## Dark-field signal of a Gaussian phase defect on a mask blank

A shallow pit or bump in a reflecting blank displaces the reflected wavefront. It leaves the local reflectance unchanged, yet it sends light out of the specular beam. The power collected in an annular aperture follows from the Fourier spectrum of the wavefront error.

### Premises and conventions

1. A monochromatic scalar plane wave of vacuum wavelength $\lambda$ and irradiance $I_0$ falls at normal incidence on the blank. The time factor is $e^{-i\omega t}$, the wavenumber is $k=2\pi/\lambda$, and $z$ points out of the blank. Amplitudes are scaled so that a plane wave of amplitude $A$ has irradiance $|A|^2$.
2. The surface height is
$$s(\rho)=h\,e^{-\rho^2/w^2},$$
where $\rho$ is the radial distance in the plane. A bump has $h>0$ and a pit has $h<0$. The length $w$ is the radius at which the height has fallen to $1/e$ of its central value.
3. All layers of the multilayer follow the same profile $s$. Each lateral element reflects like a plane stack displaced by $s$, with one complex reflection coefficient $r$ for all directions considered. The reflectance is $R=|r|^2$.
4. The collected directions are paraxial, so $\cos\theta$ is set to 1 in the power flux. The aperture accepts polar angles with $\mathrm{NA}_1\le\sin\theta\le\mathrm{NA}_2$, where $0<\mathrm{NA}_1<\mathrm{NA}_2<1$, and all azimuths.
5. The peak phase $a=4\pi h/\lambda$ satisfies $|a|\ll1$. The fourth-order term derived below gives the further condition that the annulus imposes.

The signal is expressed as an effective area $\sigma=P/I_0$, where $P$ is the power scattered into the annulus.

### Step 1: the reflected wavefront

The incident wave is $A e^{-ikz}$. Let the wave reflected by an element at height $s$ be $B e^{ikz}$. At the displaced surface the reflected amplitude equals $r$ times the incident amplitude:
$$B e^{iks}=rA e^{-iks}\quad\Rightarrow\quad B=rA\,e^{-2iks}.$$
Referred to the plane $z=0$, the reflected field is therefore
$$U(\rho)=rA\,e^{-i\varphi(\rho)},\qquad \varphi(\rho)=2ks(\rho)=a\,e^{-\rho^2/w^2}.$$
Separate the field of the flat blank from the change caused by the defect:
$$U=rA+rA\left(e^{-i\varphi}-1\right).$$
The first term is the specular plane wave. The second is the scattered field.

### Step 2: power in a range of directions

Define the two-dimensional spectrum of a field $u$ by
$$\tilde u(\mathbf f)=\int u(\boldsymbol\rho)\,e^{-2\pi i\mathbf f\cdot\boldsymbol\rho}\,d^2\rho .$$
The component with spatial frequency $\mathbf f$ is a plane wave with transverse wavevector $2\pi\mathbf f$. Since its total wavenumber is $2\pi/\lambda$, it travels at the angle given by
$$\sin\theta=\lambda f,\qquad f=|\mathbf f|.$$

In the chosen normalisation the flux along $z$ is $k^{-1}\,\mathrm{Im}(u^*\partial_z u)$. For each propagating component, $\partial_z$ gives the factor $ik\cos\theta$. Integrating over the plane and using Parseval's theorem gives the power $\int|\tilde u|^2\cos\theta\,d^2f$. The power in a set of directions is this integral restricted to the corresponding frequencies.

The specular wave has its spectrum at $\mathbf f=0$, which the condition $\mathrm{NA}_1>0$ excludes. Neither the specular power nor its interference with the scattered field enters the annulus. With $\cos\theta$ set to 1 and $|A|^2=I_0$,
$$\sigma=R\int_{\mathrm{NA}_1/\lambda}^{\mathrm{NA}_2/\lambda}|S(f)|^2\,2\pi f\,df,\qquad S(f)=\int\left(e^{-i\varphi}-1\right)e^{-2\pi i\mathbf f\cdot\boldsymbol\rho}\,d^2\rho .$$

### Step 3: spectrum of the defect

Expand the exponential:
$$e^{-i\varphi}-1=\sum_{n=1}^{\infty}\frac{(-ia)^n}{n!}\,e^{-n\rho^2/w^2}.$$
The sum of the integrals of the absolute values of these terms is finite, so the series may be transformed term by term. Each Gaussian factors into functions of $x$ and $y$. Completing the square in one dimension gives, for $\alpha>0$,
$$\int_{-\infty}^{\infty}e^{-\alpha x^2-2\pi i f_x x}\,dx=\sqrt{\frac{\pi}{\alpha}}\;e^{-\pi^2f_x^2/\alpha}.$$
Set $\alpha=n/w^2$ and multiply the results for $x$ and $y$. With the abbreviation $q=\pi^2w^2f^2$,
$$S=\pi w^2\sum_{n=1}^{\infty}\frac{(-ia)^n}{n!\,n}\,e^{-q/n}.$$
To first order in $a$ this is $S=-ia\,\pi w^2e^{-q}$, and hence
$$|S|^2=a^2\pi^2w^4\,e^{-2\pi^2w^2f^2}.$$

### Step 4: integration over the annulus

From $q=\pi^2w^2f^2$ follows $2\pi f\,df=dq/(\pi w^2)$. The limits become
$$q_j=\left(\frac{\pi w\,\mathrm{NA}_j}{\lambda}\right)^2,\qquad j=1,2.$$
Thus
$$\sigma=R\,a^2\pi w^2\int_{q_1}^{q_2}e^{-2q}\,dq=R\,a^2\,\frac{\pi w^2}{2}\left(e^{-2q_1}-e^{-2q_2}\right).$$
Written out, the result is
$$\boxed{\sigma=R\left(\frac{4\pi h}{\lambda}\right)^2\frac{\pi w^2}{2}\left[e^{-2(\pi w\,\mathrm{NA}_1/\lambda)^2}-e^{-2(\pi w\,\mathrm{NA}_2/\lambda)^2}\right]}$$

The factor before the bracket can be checked in real space. By Parseval's theorem, the integral of the first-order $|S|^2$ over all frequencies must equal
$$\int\varphi^2\,d^2\rho=a^2\int_0^\infty e^{-2\rho^2/w^2}\,2\pi\rho\,d\rho=a^2\,\frac{\pi w^2}{2}.$$
This is the prefactor divided by $R$. The bracket is consequently the fraction of the first-order spectral integral that lies in the annulus.

### Step 5: the condition on the phase

The terms with $n>1$ have wider spectra than the first term, since they decay as $e^{-q/n}$. A small peak phase must therefore be judged together with the position of the annulus. Through third order,
$$\frac{S}{\pi w^2}=-i\left(a e^{-q}-\frac{a^3}{18}e^{-q/3}\right)-\frac{a^2}{4}e^{-q/2}+O(a^4).$$
The second-order term is in quadrature with the first, while the third-order term interferes with it. Squaring gives
$$\frac{|S|^2}{\pi^2w^4}=a^2e^{-2q}+a^4\left(\frac{e^{-q}}{16}-\frac{e^{-4q/3}}{9}\right)+O(a^6).$$
Integration as in Step 4 yields the fourth-order addition to the effective area:
$$\Delta\sigma=R\,a^4\pi w^2\left[\frac{e^{-q_1}-e^{-q_2}}{16}-\frac{e^{-4q_1/3}-e^{-4q_2/3}}{12}\right].$$
If $e^{-q_2}\ll e^{-q_1}$, the terms at the outer edge drop out, and division by the leading result gives
$$\frac{\Delta\sigma}{\sigma}\approx a^2\left(\frac{e^{q_1}}{8}-\frac{e^{2q_1/3}}{6}\right).$$
For large $q_1$ the first term dominates. The first-order formula then requires $a^2e^{q_1}/8\ll1$, which is stricter than $|a|\ll1$. For a general annulus the requirement is $|\Delta\sigma|\ll\sigma$.

### Two consequences

**Pits and bumps.** Changing the sign of $h$ changes $a$ to $-a$. Every term of the series for $S$ is then replaced by its complex conjugate, so $|S|^2$ is unchanged. Within the stated model, a pit and a bump of equal size give the same dark-field signal to every order in $a$.

**Narrow defects.** For $\pi w\,\mathrm{NA}_2/\lambda\ll1$, expand both exponentials to first order. The bracket becomes $2\pi^2w^2(\mathrm{NA}_2^2-\mathrm{NA}_1^2)/\lambda^2$. The volume between the defect surface and the flat plane is $V=\pi|h|w^2$, so
$$\sigma\approx\frac{16\pi^3R\,V^2}{\lambda^4}\left(\mathrm{NA}_2^2-\mathrm{NA}_1^2\right).$$
In this limit the signal depends on depth and width through the volume alone, and doubling the volume quadruples the signal.

### Numerical illustration

Consider a multilayer pit of depth 0.3 nm, inspected at 13.5 nm. Its stated width of 50 nm is taken as the full width at half depth. The annulus extends from $\mathrm{NA}_1=$ 0.1 to $\mathrm{NA}_2=$ 0.2, and the model blank has an assumed reflectance $R=$ 0.65.

At half depth, $e^{-(D/2)^2/w^2}=1/2$, where $D$ is the full width. Therefore
$$w=\frac{D}{2\sqrt{\ln2}},$$
which gives $w=$ 30.0 nm. The remaining quantities are:

| Quantity | Value |
|---|---|
| Peak phase $a=4\pi h/\lambda$ | −0.279 rad |
| $q_1$ | 0.488 |
| $q_2$ | 1.95 |
| Fraction in the annulus, $e^{-2q_1}-e^{-2q_2}$ | 0.356 |
| Prefactor $R a^2\pi w^2/2$ | 71.8 nm² |
| Effective area $\sigma$ | 25.6 nm² |

The collected power is the incident irradiance multiplied by 25.6 nm².

The fourth-order term changes this area by −0.34 percent, so the first-order condition is met for this pit and annulus. As a check, numerical integration of $|S|^2$ with the series for $S$ taken through $n=6$ gives 25.51 nm², compared with 25.59 nm² from the boxed formula and 25.51 nm² when $\Delta\sigma$ is added.

The boxed first-order formula and the series through $n=6$ agree closely for narrow pits and around the maximum of the signal, but for wide pits the formula falls far below the series. Both are plotted against the full width $D$, with the depth held at 0.3 nm, the wavelength at 13.5 nm, the annulus at $\mathrm{NA}_1=$ 0.1 and $\mathrm{NA}_2=$ 0.2, and $R=$ 0.65. The peak phase is the same at every width, so the separation comes from the growth of $q_1$ with $D$, as the condition in Step 5 describes.

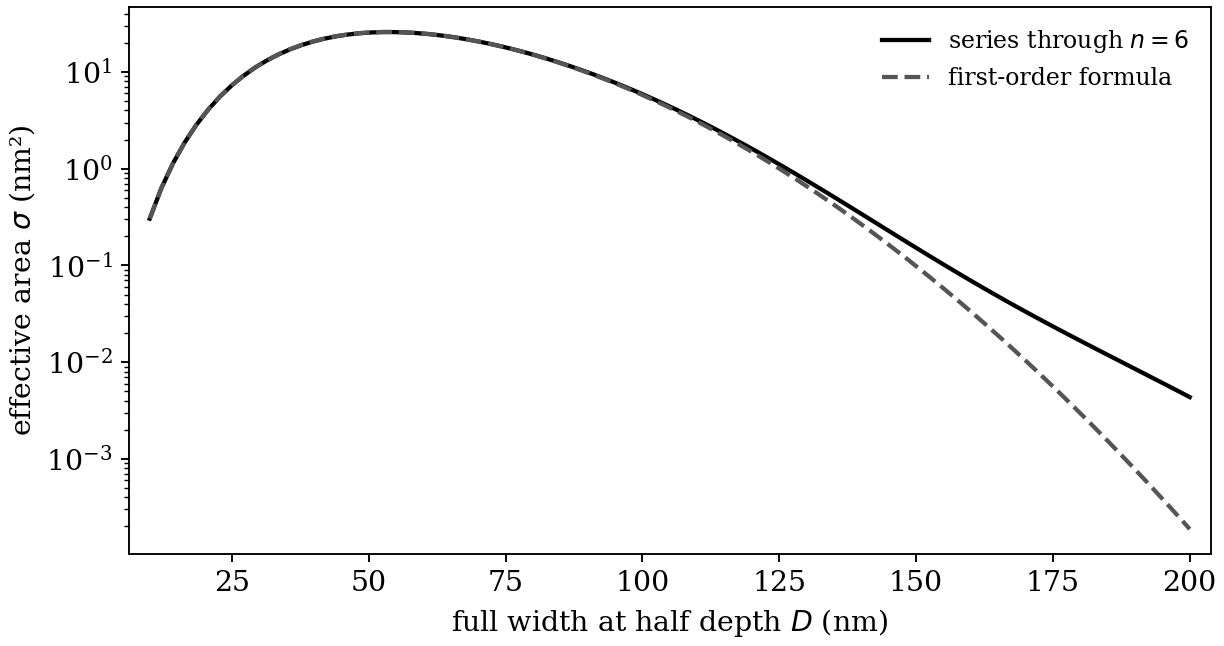

